\section*{The off-diagonal Hellmann--Feynman theorem and the curvature of an eigenvalue}

Let $H(\lambda)$ be a Hermitian operator on a space of finite dimension, twice continuously differentiable in a real parameter $\lambda$. The space and its scalar product do not depend on $\lambda$. The eigenvectors $|m\rangle$ are orthonormal, the eigenvalues are ordered as $E_0\le E_1\le\dots$, and a prime denotes $d/d\lambda$. A level $n$ whose derivatives are taken is required to be nondegenerate at the value of $\lambda$ considered. By the implicit function theorem, $E_n$ and a normalised $|n\rangle$ can then be chosen twice continuously differentiable near that value. The other levels may be degenerate among themselves.

\subsection*{Problem 1. The derivative of an eigenvector}

Find $E_n'$ and the components of $|n'\rangle=d|n\rangle/d\lambda$ in the eigenbasis of $H$.

\paragraph{Solution.}
Differentiating $H|n\rangle=E_n|n\rangle$ gives
\begin{equation}
(E_n-H)|n'\rangle=(H'-E_n')|n\rangle .
\end{equation}
Multiply from the left by $\langle m|$ and use $\langle m|H=E_m\langle m|$:
\begin{equation}
(E_n-E_m)\langle m|n'\rangle=\langle m|H'|n\rangle-E_n'\,\delta_{mn}.
\end{equation}
For $m=n$ the left side vanishes, which leaves the Hellmann--Feynman theorem,
\begin{equation}\label{eq:hf}
E_n'=\langle n|H'|n\rangle .
\end{equation}
For $m\ne n$ nondegeneracy allows division by $E_n-E_m$, which gives the off-diagonal theorem,
\begin{equation}\label{eq:off}
\langle m|n'\rangle=\frac{\langle m|H'|n\rangle}{E_n-E_m},\qquad m\ne n .
\end{equation}
The remaining component is constrained by normalisation. The derivative of $\langle n|n\rangle=1$ is $2\,\mathrm{Re}\langle n|n'\rangle=0$, so $\langle n|n'\rangle=i\gamma$ with real $\gamma$. Completeness then yields
\begin{equation}\label{eq:vec}
|n'\rangle=i\gamma|n\rangle+\sum_{m\ne n}|m\rangle\,\frac{\langle m|H'|n\rangle}{E_n-E_m}.
\end{equation}
Replacing $|n\rangle$ by $e^{i\varphi(\lambda)}|n\rangle$ changes $\gamma$ into $\gamma+\varphi'$, so the first term is fixed by the choice of phase.

\subsection*{Problem 2. The second derivative of an eigenvalue}

Express $E_n''$ through the eigenvalues and eigenvectors at a single value of $\lambda$, and show that it is independent of $\gamma$.

\paragraph{Solution.}
Differentiate Eq.~\eqref{eq:hf}. Because $H'$ is Hermitian, the two terms containing the derivative of the vector are complex conjugates:
\begin{equation}
E_n''=\langle n|H''|n\rangle+2\,\mathrm{Re}\,\langle n|H'|n'\rangle .
\end{equation}
Insert Eq.~\eqref{eq:vec}. The phase term contributes $i\gamma E_n'$ to $\langle n|H'|n'\rangle$; this is imaginary and drops out. In the other terms $\langle n|H'|m\rangle\langle m|H'|n\rangle=|\langle m|H'|n\rangle|^2$, and therefore
\begin{equation}\label{eq:second}
E_n''=\langle n|H''|n\rangle+2\sum_{m\ne n}\frac{|\langle m|H'|n\rangle|^2}{E_n-E_m}.
\end{equation}
A level coupled to $n$ by $H'$ contributes negative curvature if it lies above $E_n$ and positive curvature if it lies below.

\subsection*{Problem 3. Concavity of the lowest eigenvalue}

Let $H(\lambda)=H(0)+\lambda V$. (a) Show that $E_0''\le0$ for a nondegenerate ground state, and find the condition for equality. (b) Prove that $E_0(\lambda)$ is concave even if levels cross. (c) Show that the conclusion can fail for an excited level or a nonlinear $H(\lambda)$.

\paragraph{Solution.}
(a) Here $H'=V$ and $H''=0$, so Eq.~\eqref{eq:second} becomes
\begin{equation}\label{eq:ground}
E_0''=-2\sum_{m\ne0}\frac{|\langle m|V|0\rangle|^2}{E_m-E_0}\le0 ,
\end{equation}
since every denominator is positive. Equality requires $\langle m|V|0\rangle=0$ for all $m\ne0$, which is equivalent to $|0\rangle$ being an eigenvector of $V$.

(b) Take $\lambda_t=t\lambda_1+(1-t)\lambda_2$ with $0\le t\le1$, and let $\psi$ be any normalised ground state of $H(\lambda_t)$. Linearity gives $H(\lambda_t)=tH(\lambda_1)+(1-t)H(\lambda_2)$. The Rayleigh--Ritz principle, applied at $\lambda_1$ and at $\lambda_2$, then gives
\begin{equation}
\begin{aligned}
E_0(\lambda_t)&=t\langle\psi|H(\lambda_1)|\psi\rangle+(1-t)\langle\psi|H(\lambda_2)|\psi\rangle\\
&\ge tE_0(\lambda_1)+(1-t)E_0(\lambda_2).
\end{aligned}
\end{equation}
This is the definition of concavity, obtained without derivatives or nondegeneracy.

(c) For a nondegenerate highest level all denominators in Eq.~\eqref{eq:second} are positive, so its curvature is positive whenever $V$ couples it to another level. Adding the nonlinear term $\kappa\lambda^2$ times the identity to $H$ leaves the eigenvectors unchanged and adds $2\kappa$ to $E_0''$, which becomes positive for sufficiently large $\kappa$.

\subsection*{Problem 4. The sign of the polarizability of H$^-$}

Use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Treat H$^-$ as two nonrelativistic electrons in a spin singlet, with symmetric spatial wave functions, and a fixed point nucleus of unit charge at the origin. In a uniform static field $F$ along $z$,
\begin{equation}
\begin{gathered}
H(F)=H_{\mathrm{at}}+FD,\qquad D=z_1+z_2,\\
H_{\mathrm{at}}=h_1+h_2+\frac1{r_{12}},\qquad h=-\frac12\nabla^2-\frac1r .
\end{gathered}
\end{equation}
The dipole operator is $\mu=-D$.

(a) Show that $H(F)$ has no lower bound on the full Hilbert space when $F\ne0$.

(b) Project $H(F)$ onto a finite space spanned by field-independent functions of definite parity with finite matrix elements. Suppose that the lowest level in this space is nondegenerate at $F=0$. Determine the sign of the polarizability $\alpha=d\langle\mu\rangle/dF$ of this level at $F=0$.

\paragraph{Solution.}
(a) Translate a smooth, localised, normalised wave function by a distance $L$ against the field. Its kinetic energy and electron repulsion are unchanged, its nuclear attraction remains negative, and $F\langle D\rangle$ falls by $2|F|L$. The energy tends to $-\infty$ as $L\to\infty$. From here on, $E_0(F)$ therefore means the lowest eigenvalue of the projected operator, to which Problems 1--3 apply with $\lambda=F$.

(b) Equation~\eqref{eq:hf} gives $\langle\mu\rangle=-E_0'(F)$. Equation~\eqref{eq:ground} then gives
\begin{equation}\label{eq:alpha}
\alpha=-E_0''(0)=2\sum_{m\ne0}\frac{|\langle m|D|0\rangle|^2}{E_m-E_0}\ge0 ,
\end{equation}
with all states and energies taken at zero field.

The projected $H_{\mathrm{at}}$ commutes with inversion, so its nondegenerate ground state has definite parity. Since $D$ is odd, $\langle0|D|0\rangle=0$. By Problem 3(a), $\alpha=0$ is then equivalent to the vanishing of the projection of $D|0\rangle$ onto the space. Hence $\alpha>0$ as soon as one basis function $\chi$ has $\langle\chi|D|0\rangle\ne0$. In particular, $\alpha>0$ if the space contains the function $(z_1+z_2)\psi_0$, where $\psi_0$ is the wave function of $|0\rangle$, because $\int(z_1+z_2)^2|\psi_0|^2\,d^3r_1\,d^3r_2>0$.

Inversion turns $H(F)$ into $H(-F)$, so $E_0(F)$ is even. A nondegenerate eigenvalue of a matrix linear in $F$ is analytic in $F$, and thus
\begin{equation}\label{eq:stark}
E_0(F)=E_0(0)-\tfrac12\alpha F^2+O(F^4).
\end{equation}

\subsection*{Problem 5. A three-function model of H$^-$}

Define the normalised orbitals
\begin{equation}
s_\zeta=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad
p^z_\zeta=\sqrt{\zeta^5/\pi}\;z\,e^{-\zeta r},
\end{equation}
and likewise $p^x_\zeta$ and $p^y_\zeta$. In a product, the first orbital holds electron 1. With $S=\langle s_a|s_b\rangle$, take
\begin{equation}
\begin{gathered}
\Phi_1=\frac{s_as_b+s_bs_a}{\sqrt{2(1+S^2)}},\qquad
\Phi_2=\frac{p^x_qp^x_q+p^y_qp^y_q+p^z_qp^z_q}{\sqrt3},\\
\Phi_3=\frac{s_ap^z_c+p^z_cs_a}{\sqrt2}.
\end{gathered}
\end{equation}
Find the matrix of $H(F)$ for positive exponents $a,b,c,q$.

\paragraph{Solution.}
The three functions are orthonormal because $s$ and $p$ orbitals are orthogonal. The first two are even and the third is odd, so
\begin{equation}\label{eq:matrix}
H(F)=\begin{pmatrix}
H_{11}&H_{12}&FD_{31}\\
H_{12}&H_{22}&FD_{32}\\
FD_{31}&FD_{32}&H_{33}
\end{pmatrix}.
\end{equation}
The one-electron integrals follow from $\int_0^\infty r^ke^{-\beta r}dr=k!/\beta^{k+1}$:
\begin{equation}
\begin{gathered}
S=\frac{8(ab)^{3/2}}{(a+b)^3},\qquad
T=\langle p^z_c|p^z_q\rangle=\frac{32(cq)^{5/2}}{(c+q)^5},\\
d(\zeta,\eta)=\langle s_\zeta|z|p^z_\eta\rangle=\frac{32\,\zeta^{3/2}\eta^{5/2}}{(\zeta+\eta)^5},\\
\langle s_\zeta|h|s_\eta\rangle=\tfrac12(\zeta\eta-\zeta-\eta)\langle s_\zeta|s_\eta\rangle,\qquad
\langle p^z_\zeta|h|p^z_\zeta\rangle=\tfrac12(\zeta^2-\zeta).
\end{gathered}
\end{equation}
For the repulsion use $1/r_{12}=\sum_l(r_<^l/r_>^{l+1})P_l(\cos\theta_{12})$, where $r_<$ and $r_>$ are the smaller and larger radius and $\theta_{12}$ is the angle between the position vectors. The radial factors of the $s$ and $p$ orbitals are $u_\zeta=2\zeta^{3/2}e^{-\zeta r}$ and $w_\zeta=(2/\sqrt3)\,\zeta^{5/2}re^{-\zeta r}$. For two products $f,g$ of such factors define
\begin{equation}
R^l[f,g]=\int_0^\infty dr\,r^{l+2}\int_r^\infty dt\,t^{1-l}\,\bigl[f(r)g(t)+g(r)f(t)\bigr].
\end{equation}
A spherical density selects $l=0$, and $s$--$p$ exchange selects $l=1$ with weight $1/3$. The angular factor of $\Phi_2$ is $\sqrt3\cos\theta_{12}/4\pi$. It gives weights $1$ and $2/5$ to $l=0$ and $l=2$ in the diagonal element, and weight $1/\sqrt3$ to $l=1$ in the coupling to $s_as_b$. Each radial integrand is a polynomial times an exponential, and integration gives
\begin{equation}
\begin{aligned}
J&=R^0[u_a^2,u_b^2]=\frac{ab(a^2+3ab+b^2)}{(a+b)^3},\\
K&=R^0[u_au_b,u_au_b]=\frac5{16}(a+b)S^2,\\
J_p&=R^0[u_a^2,w_c^2]=\frac c2-\frac{c^5(3a+c)}{2(a+c)^5},\\
U&=R^0[w_q^2,w_q^2]+\frac25R^2[w_q^2,w_q^2]=\frac{111}{256}\,q,\\
X(\zeta,\xi;\eta)&=\frac13R^1[u_\zeta w_\eta,u_\xi w_\eta]
=\frac{128(\zeta\xi)^{3/2}\eta^5(A^2+5AB+B^2)}{3A^2B^2(A+B)^5},
\end{aligned}
\end{equation}
with $A=\zeta+\eta$ and $B=\xi+\eta$. Collecting direct and exchange terms,
\begin{equation}
\begin{aligned}
H_{11}&=\frac{\tfrac12(a^2+b^2)-a-b+S^2(ab-a-b)+J+K}{1+S^2},\\
H_{12}&=\sqrt{\frac6{1+S^2}}\;X(a,b;q),\qquad H_{22}=q^2-q+U,\\
H_{33}&=\tfrac12a^2-a+\tfrac12(c^2-c)+J_p+X(a,a;c),\\
D_{31}&=\frac{d(b,c)+S\,d(a,c)}{\sqrt{1+S^2}},\qquad
D_{32}=\sqrt{\frac23}\;T\,d(a,q).
\end{aligned}
\end{equation}

\subsection*{Problem 6. The polarizability of the model}

For the assumed exponents $a=1$, $b=0.35$, $c=0.25$ and $q=1$, evaluate $\alpha$ and check it by diagonalisation at finite field.

\paragraph{Solution.}
In atomic units the matrix elements are
\begin{equation}
\begin{aligned}
H_{11}&=-0.5104, & H_{12}&=0.1128, & H_{22}&=0.4336,\\
H_{33}&=-0.4674, & D_{31}&=2.3919, & D_{32}&=0.2675.
\end{aligned}
\end{equation}
At zero field the even block has the eigenvalues
\begin{equation}
E_{0,2}=\tfrac12(H_{11}+H_{22})\mp\sqrt{\tfrac14(H_{22}-H_{11})^2+H_{12}^2},
\end{equation}
that is, $E_0=-0.5237$ and $E_2=0.4469$. The odd level $E_1=H_{33}$, with $|1\rangle=\Phi_3$, lies between them. The ground state is therefore nondegenerate, and its energy is below the value $-1/2$ of a hydrogen atom and a distant electron at rest. Its eigenvector is
\begin{equation}
|0\rangle=\cos\vartheta\,\Phi_1-\sin\vartheta\,\Phi_2,\qquad
\tan2\vartheta=\frac{2H_{12}}{H_{22}-H_{11}},
\end{equation}
with $\vartheta=0.1173$ rad. Parity makes $\langle2|D|0\rangle$ vanish, while
\begin{equation}
\langle1|D|0\rangle=D_{31}\cos\vartheta-D_{32}\sin\vartheta=2.344.
\end{equation}
The gap is $E_1-E_0=0.05633$. By Eq.~\eqref{eq:off}, the field mixes the odd state into the ground state at the rate $\langle1|0'\rangle=-41.6$. Equation~\eqref{eq:alpha} reduces to one term:
\begin{equation}
\alpha=\frac{2|\langle1|D|0\rangle|^2}{E_1-E_0}=195.11.
\end{equation}
The atomic unit of polarizability is $4\pi\varepsilon_0a_0^3$, with $a_0$ the Bohr radius, so the polarizability volume of the model is 28.9 \AA$^3$.

For the check, diagonalise Eq.~\eqref{eq:matrix} and form $\alpha_F=2[E_0(0)-E_0(F)]/F^2$. By Eq.~\eqref{eq:stark}, this equals $\alpha+O(F^2)$. The fields $F=0.003$, $0.001$ and $0.0001$ give $\alpha_F=192.17$, $194.77$ and $195.11$, which approach the value from the sum over states.

Diagonalising Eq.~\eqref{eq:matrix} over a range of fields, with the same exponents, gives the two lowest levels in the figure, drawn with the parabola of Eq.~\eqref{eq:stark}. The levels repel: $E_0(F)$ is concave throughout, as Problem 3 requires, while $E_1(F)$ curves upward. The parabola follows $E_0(F)$ at weak fields but falls visibly below it near $|F|=F_*=0.012$, where the coupling $|F\langle1|D|0\rangle|$ reaches half the zero-field gap.

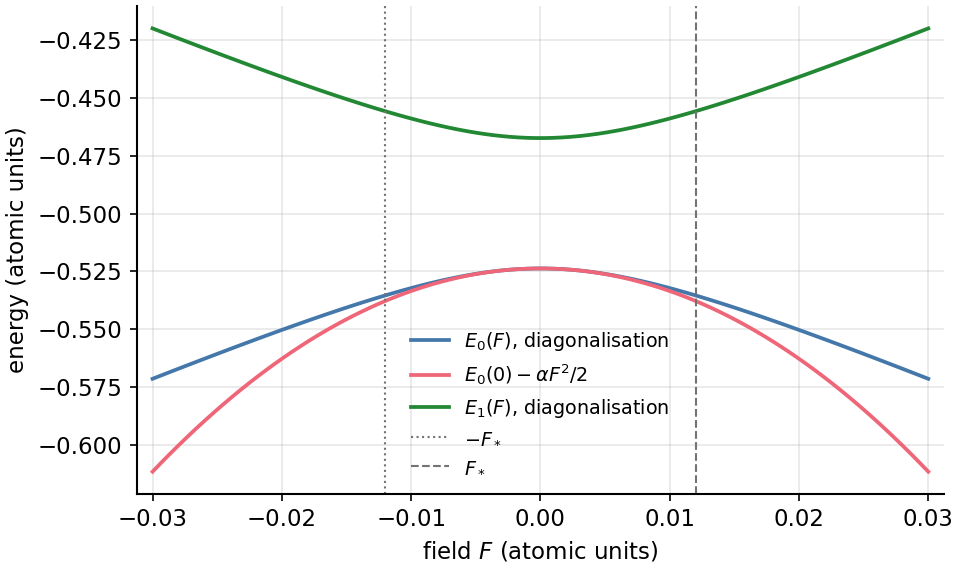

The magnitude of $\alpha$ belongs to the model with its assumed exponents. Its sign follows from concavity: in every finite space that meets the premises of Problem 4 and contains a function dipole-coupled to the ground state, the ground-state polarizability of H$^-$ is strictly positive.